# Trading time for oxygen pressure

Cobalt heated in oxygen covers itself with a layer of CoO, called the scale. The scale grows as cobalt moves outward through it by way of empty cobalt sites. If oxygen supply and the reactions at both faces are fast, this movement sets the pace. The thicker the scale, the slower it then grows: its thickness $X$ rises as the square root of the time $t$. More oxygen in the gas creates more empty sites. If each carries one negative charge, balanced by a hole, their number at the gas side rises as $p_o^{1/4}$, where $p_o$ is the oxygen pressure in the gas. The figure shows thicknesses calculated from this model at 1273 K, with rough typical values for CoO.

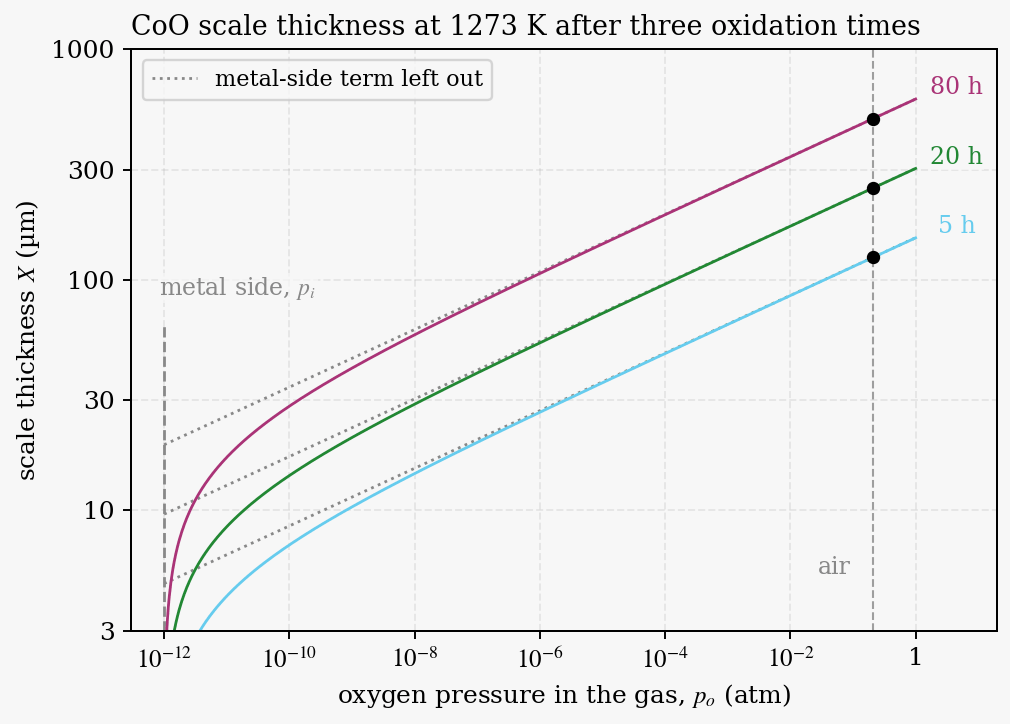

Start at the right-hand end of the light blue curve, at 1 atm. Move left at constant height until you meet the green curve, then go on to the magenta one. Each step multiplies the time by four while the thickness stays the same. Count the decades of pressure crossed in each step: the two counts agree.

The reason is that $X^2$ is proportional to the number of empty sites at the gas side and to the time:

$$X^2\propto p_o^{1/4}\,t,\qquad\text{so}\qquad X\propto p_o^{1/8}\,t^{1/2}.$$

To keep $X$ fixed while $t$ grows fourfold, $p_o$ must fall by a factor of $4^4=256$. Time is a strong control on thickness, and pressure a weak one.

**Where the law bends.** Towards the left, the solid curves drop below the dotted lines. So little free oxygen could not feed the growth drawn here; picture instead a mixture of CO₂ and CO that fixes $p_o$ and supplies oxygen quickly from its CO₂. Growth is driven by the *difference* in empty sites between the two faces of the scale, and the metal side has some too, set by its own oxygen pressure $p_i$. The full form is

$$X^2\propto\left(p_o^{1/4}-p_i^{1/4}\right)t.$$

As $p_o$ approaches $p_i$, growth stops. The time factor stands outside the bracket, however, so the solid curves keep the same vertical spacing even where they plunge. While movement through the scale sets the pace, the square-root law in time survives where the power law in pressure fails.

**Use it.** The black point on the green curve marks 20 h in air, at 0.21 atm. How long would a gas with $10^{-4}$ atm of oxygen need to grow an equally thick scale?

*From the law:* here the solid and dotted curves nearly coincide, so the simple form will do:

$$t=20\ \text{h}\times\left(\frac{0.21}{10^{-4}}\right)^{1/4}\approx 135\ \text{h}.$$

*From the figure:* read the magenta curve at $10^{-4}$ atm. Divide the height of the black point on the green curve by your reading, square the ratio and multiply by 80 h. You should land close to the same time.

In real CoO the exponent $1/4$ itself drifts with pressure, so a trade across many decades is only an estimate.